# Ideal bosons and fermions in a one-dimensional harmonic trap: the canonical partition function

## Premises

I consider $N$ identical particles under four premises, which set the range of validity of everything below.

1. The particles move along one axis in a harmonic potential of angular frequency $\omega$. Their transverse motion stays in its ground state, and I drop that constant energy. Measured from the bottom of the axial potential, the single-particle levels are $\varepsilon_n=\hbar\omega\,(n+\tfrac12)$ with $n=0,1,2,\dots$
2. The particles do not interact and all occupy the same internal state, so each level corresponds to one single-particle state.
3. The many-body state is symmetric under exchange for bosons (label B) and antisymmetric for fermions (label F).
4. The number $N$ is fixed and the gas is in equilibrium with a bath at temperature $T>0$. A state of energy $E$ then has probability $e^{-E/k_BT}/Z_N$, where $Z_N$ is the sum of $e^{-E/k_BT}$ over all many-body states.

I use the abbreviations

$$x=\frac{\hbar\omega}{k_BT},\qquad t=\frac1x,\qquad q=e^{-x},$$

so that $0<q<1$. Temperature derivatives are taken at fixed $N$ and $\omega$.

## Summing over the boson states

By premises 2 and 3, the symmetrised products of oscillator eigenfunctions form a basis of energy eigenstates, with one state for each unordered choice of $N$ levels, repetitions allowed. To count each state once, I list its levels in decreasing order:

$$n_1\ge n_2\ge\dots\ge n_N\ge0,\qquad E=\hbar\omega\Big(\frac N2+\sum_{i=1}^N n_i\Big).$$

The ordering couples the sums over the $n_i$. I remove the coupling by passing to the gaps

$$d_j=n_j-n_{j+1},\qquad j=1,\dots,N,\qquad n_{N+1}\equiv0 .$$

Every ordered list gives non-negative integer gaps. Conversely, any $N$ non-negative integers $d_j$ give an ordered list through $n_i=\sum_{j=i}^N d_j$. The correspondence is therefore one-to-one, and the gaps run independently from zero to infinity. The gap $d_j$ occurs in the $j$ numbers $n_1,\dots,n_j$, so

$$\sum_{i=1}^N n_i=\sum_{j=1}^N j\,d_j . \tag{1}$$

Raising $d_j$ by one lifts the $j$ highest particles by one level each and costs $j\hbar\omega$. With (1), the sum of the Boltzmann factors of the excitation energy splits into $N$ geometric series, each convergent because $q^j<1$:

$$W_N\equiv\sum_{n_1\ge\dots\ge n_N\ge0}q^{\,n_1+\dots+n_N}=\prod_{j=1}^N\sum_{d_j=0}^\infty q^{\,jd_j}=\prod_{j=1}^N\frac1{1-q^j}. \tag{2}$$

I set $W_0=1$. Restoring the zero-point energy gives $Z_N^{\rm B}=q^{N/2}W_N$.

## Mapping the fermion states onto the boson states

For fermions the basis consists of Slater determinants, one for each choice of $N$ distinct levels. I order these as $m_1>m_2>\dots>m_N\ge0$. The ground state fills the levels $0$ to $N-1$ and has $m_i=N-i$. I measure each particle's level from its ground-state value:

$$n_i=m_i-(N-i). \tag{3}$$

Then $n_i-n_{i+1}=m_i-m_{i+1}-1\ge0$ for $i<N$, and $n_N=m_N\ge0$, so the $n_i$ form a boson list. Adding $N-i$ to the entries of any boson list gives back a strictly decreasing list. Thus (3) pairs the fermion states one-to-one with the boson states.

Since $\sum_{i=1}^N(N-i)=N(N-1)/2$, the energy of a fermion state is

$$E=\hbar\omega\Big(\frac N2+\frac{N(N-1)}2+\sum_{i=1}^N n_i\Big)=\hbar\omega\Big(\frac{N^2}2+\sum_{i=1}^N n_i\Big).$$

Paired states have the same excitation energy, so the sum over the $n_i$ is again $W_N$. Both statistics are covered by one formula:

$$\boxed{\,Z_N=q^{E_0/\hbar\omega}\prod_{j=1}^N\frac1{1-q^j},\qquad E_0^{\rm B}=\frac N2\,\hbar\omega,\qquad E_0^{\rm F}=\frac{N^2}2\,\hbar\omega\,} \tag{4}$$

The equal spacing of the levels enters at two points. It makes the energy linear in the gaps, and it makes the energy shift in (3) independent of the state.

I check (4) for two particles by a route that uses no ordering. The projector onto symmetric or antisymmetric states is $(1\pm P)/2$, where $P$ exchanges the particles. In the product basis, the trace of the Boltzmann operator is $Z_1(q)^2$, with $Z_1(q)=q^{1/2}/(1-q)$. Inserting $P$ restricts the trace to pairs of equal levels and gives $Z_1(q^2)$. Hence

$$Z_2=\frac12\left[\frac{q}{(1-q)^2}\pm\frac{q}{1-q^2}\right]=\frac{q\,[(1+q)\pm(1-q)]}{2(1-q)(1-q^2)} .$$

The upper sign gives $qW_2$ and the lower sign gives $q^2W_2$, in agreement with (4).

## Energy, entropy and heat capacity

The free energy $F=-k_BT\ln Z_N$ and the mean energy $U=-\hbar\omega\,\partial\ln Z_N/\partial x$ follow from (4):

$$F=E_0+k_BT\sum_{j=1}^N\ln\left(1-e^{-jx}\right),\qquad U=E_0+\sum_{j=1}^N\frac{j\hbar\omega}{e^{jx}-1}. \tag{5}$$

In the entropy $S=(U-F)/T$ the ground-state energy cancels:

$$\frac S{k_B}=\sum_{j=1}^N\left[\frac{jx}{e^{jx}-1}-\ln\left(1-e^{-jx}\right)\right]. \tag{6}$$

It also drops out of the heat capacity $C=\partial U/\partial T$. Using $dx/dT=-x/T$ and $e^u/(e^u-1)^2=1/[4\sinh^2(u/2)]$, I obtain

$$\frac C{k_B}=\sum_{j=1}^N c(jx),\qquad c(u)=\frac{(u/2)^2}{\sinh^2(u/2)} . \tag{7}$$

The statistics enter (4) through $E_0$ alone, and (6) and (7) do not contain it. At equal $N$, $\omega$ and $T$, therefore,

$$S^{\rm F}=S^{\rm B},\qquad C^{\rm F}=C^{\rm B},\qquad U^{\rm F}-U^{\rm B}=F^{\rm F}-F^{\rm B}=\frac{N(N-1)}2\,\hbar\omega . \tag{8}$$

At low temperature, $x\to\infty$, the term $j=1$ dominates (7) and $C/k_B\sim x^2e^{-x}$. At high temperature, $x\to0$ with $N$ fixed, each factor $1-q^j$ behaves as $jx$, so $Z_N\sim t^N/N!$ for both statistics. In the same limit the expansion $c(u)=1-u^2/12+O(u^4)$ and the sum of the first $N$ squares give

$$\frac C{k_B}=N-\frac{N(N+1)(2N+1)}{72}\,x^2+O(x^4).$$

I can also bound $C$ at every temperature. The function $c$ decreases, because $\sinh y/y$ increases for $y>0$, so $x\,c(jx)$ is less than the integral of $c$ from $(j-1)x$ to $jx$. Writing $c(u)=u^2\sum_{p\ge1}p\,e^{-pu}$ and integrating term by term gives $\int_0^\infty c\,du=\sum_{p\ge1}2/p^2=\pi^2/3$. Hence

$$\frac C{k_B}<\frac{\pi^2}{3}\,t . \tag{9}$$

## Occupation of the lowest level

Let $L$ be the number of bosons in the level $n=0$. The event $L\ge r$ means that the last $r$ entries of the ordered list vanish. The other $N-r$ entries then form an unrestricted list for $N-r$ bosons, whose weights sum to $W_{N-r}$. For $1\le r\le N$ this gives

$$\Pr(L\ge r)=\frac{W_{N-r}}{W_N}=\prod_{j=N-r+1}^N\left(1-q^j\right). \tag{10}$$

The case $r=N$ is the probability $1/W_N$ of the many-body ground state. The mean of a non-negative integer variable is the sum of its tail probabilities, so

$$\langle L\rangle_N=\sum_{r=1}^N\ \prod_{j=N-r+1}^N\left(1-q^j\right)=\left(1-q^N\right)\left(1+\langle L\rangle_{N-1}\right), \tag{11}$$

with $\langle L\rangle_0=0$. The second form follows by taking out the factor $1-q^N$ common to all terms. Each factor $1-q^j$ is smooth and decreasing in $T$, so $\langle L\rangle_N$ falls smoothly from $N$ to zero as the gas is heated.

The pairing (3) gives $L$ a meaning for fermions too. The last $r$ entries $n_i$ vanish precisely when the levels $0,1,\dots,r-1$ are all filled. For fermions, then, $L$ is the length of the unbroken block of filled levels at the bottom of the trap. Paired states have equal probabilities, so (10) and (11) hold for this length as well.

## The bosonic crossover

To find the temperature at which the lowest level ceases to hold a finite fraction of many bosons, I describe a state by the occupations $\nu_1,\nu_2,\dots$ of the excited levels. Their sum $K=\sum_{n\ge1}\nu_n$ must satisfy $K\le N$, and $L=N-K$. The Boltzmann weight is proportional to $\prod_n q^{n\nu_n}$. The canonical distribution is therefore that of independent geometric variables, with probabilities $(1-q^n)\,q^{n\nu_n}$, conditioned on $K\le N$.

Before the conditioning, the means and variances of the $\nu_n$ add. With $\sinh y>y$ for $y>0$, the mean $M$ and variance $\sigma^2$ of $K$ satisfy

$$M=\sum_{n=1}^\infty\frac1{e^{n/t}-1},\qquad \sigma^2=\sum_{n=1}^\infty\frac1{4\sinh^2(n/2t)}<\sum_{n=1}^\infty\frac{t^2}{n^2}=\frac{\pi^2t^2}6 . \tag{12}$$

The function $g(u)=1/(e^{u/t}-1)=\sum_{p\ge1}e^{-pu/t}$ is decreasing and convex for $u>0$. Because it decreases, $g(n)$ exceeds its integral from $n$ to $n+1$. Because it is convex, $g(n)$ is less than its integral from $n-\tfrac12$ to $n+\tfrac12$. Summing over $n$ and using $\int_a^\infty g\,du=-t\ln(1-e^{-a/t})$, I find

$$-t\ln\left(1-e^{-1/t}\right)<M<-t\ln\left(1-e^{-1/(2t)}\right).$$

On the left I use $1-e^{-y}<y$. On the right I use $1-e^{-y}=2e^{-y/2}\sinh(y/2)>y\,e^{-y/2}$. The result is

$$t\ln t<M<t\ln(2t)+\tfrac14 . \tag{13}$$

I now define

$$k_BT_{\rm 1D}=\frac{N\hbar\omega}{\ln(2N)} \tag{14}$$

and let $N\to\infty$ at fixed $\tau=T/T_{\rm 1D}$, so that $t=\tau N/\ln(2N)$. The lower bound in (13), divided by $N$, becomes

$$\frac{t\ln t}{N}=\tau\,\frac{\ln N+\ln\tau-\ln\ln(2N)}{\ln(2N)}\longrightarrow\tau .$$

The two bounds differ by $t\ln2+\tfrac14$, and $t/N\to0$. Hence $M/N\to\tau$, while (12) gives $\sigma/N\to0$. By Chebyshev's inequality, $K/N$ converges to $\tau$ in probability.

For $\tau<1$ the probability of the condition $K\le N$ tends to one, so the convergence survives the conditioning. Since $L/N$ lies between zero and one, its mean then tends to $1-\tau$. For $\tau\ge1$ I use the fact that $\langle L\rangle_N$ decreases with temperature: the limiting fraction cannot exceed $1-\tau'$ for any $\tau'<1$, so it is zero. Together,

$$\lim_{N\to\infty}\frac{\langle L\rangle_N}{N}=\max\left(1-\frac T{T_{\rm 1D}},\,0\right). \tag{15}$$

This establishes $T_{\rm 1D}$ as the crossover temperature to leading order in $\ln N$. Replacing the 2 inside the logarithm of (14) by another positive constant leaves the limit unchanged, so that constant is a convention at this order. At finite $N$ the occupation is given by (11).

At $T=T_{\rm 1D}$ the bound (9) reads $C/(Nk_B)<\pi^2/[3\ln(2N)]$. The heat capacity per particle at the crossover thus tends to zero as $N$ grows, for bosons and, by (8), for fermions at the same temperature.

## Illustration: spin-polarised lithium-6 in a microtrap

A ${}^6$Li atom consists of three protons, three neutrons and three electrons, an odd number of fermions, and is therefore a fermion. I model 2 to 10 spin-polarised atoms by premises 1 to 4, with an axial frequency $\omega/2\pi$ of 1.5 kHz and a temperature of 150 nK. The numbers below belong to this ideal one-dimensional model.

The level spacing $\hbar\omega/k_B$ is 72.0 nK, which gives $x$ = 0.480 and $q$ = 0.619. I evaluate (4) to (7), (11) and (14):

| $N$ | $E_0^{\rm F}/k_B$ (nK) | $(U-E_0)/k_B$ (nK) | $S/k_B$ | $C/k_B$ | $\langle L\rangle_N$ | $T_{\rm 1D}$ (nK) |
|---|---|---|---|---|---|---|
| 2 | 144.0 | 206 | 2.82 | 1.91 | 0.852 | 104 |
| 4 | 575.9 | 323 | 4.03 | 3.49 | 2.06 | 138 |
| 6 | 1295.8 | 384 | 4.59 | 4.65 | 3.57 | 174 |
| 8 | 2303.6 | 415 | 4.85 | 5.40 | 5.29 | 208 |
| 10 | 3599.4 | 430 | 4.97 | 5.85 | 7.15 | 240 |

The last five columns apply unchanged to ideal bosons at the same trap frequency and temperature.

At what temperatures does the heat capacity depend on the number of particles? I plot (7), which holds for fermions and bosons alike, against $T$ for $N=2$, 4, 6 and 10 at $\omega/2\pi$ = 1.5 kHz, together with the bound (9). Well below $\hbar\omega/k_B$ = 72.0 nK the curves merge and fall exponentially, whereas on heating they separate, the smallest $N$ first, and level off at $C=Nk_B$, always staying below the bound.

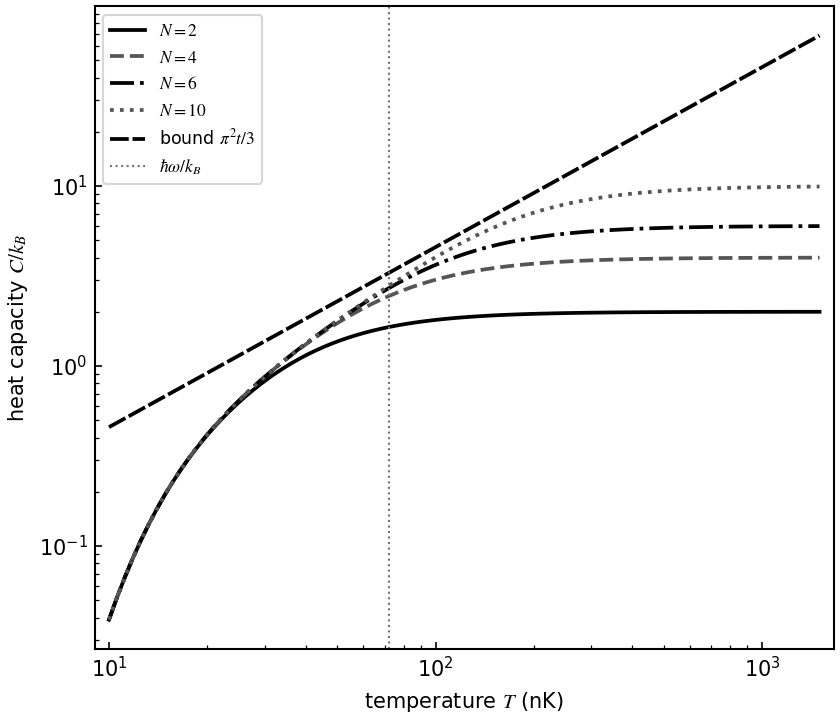

For ten atoms, $W_{10}$ = 8.23, so the gas is in its many-body ground state with probability 0.121. The partition function of the lithium atoms is $Z_{10}^{\rm F}$ = 3.12 × 10⁻¹⁰, and that of ten bosons is $Z_{10}^{\rm B}$ = 0.747. Their ratio $q^{45}$ corresponds to an energy difference $(U^{\rm F}-U^{\rm B})/k_B$ of 3239.5 nK. Both gases have the entropy 4.97 $k_B$ and the heat capacity 5.85 $k_B$, the latter below the bound (9) of 6.85 $k_B$.

At 150 nK the unbroken block of filled levels of the ten lithium atoms has a mean length of 7.15, which is also the mean number of the ten bosons in the lowest level. On heating to $T_{\rm 1D}$ = 240 nK, equation (11) shows that this common value falls to 5.01, a fraction 0.501 of the particle number.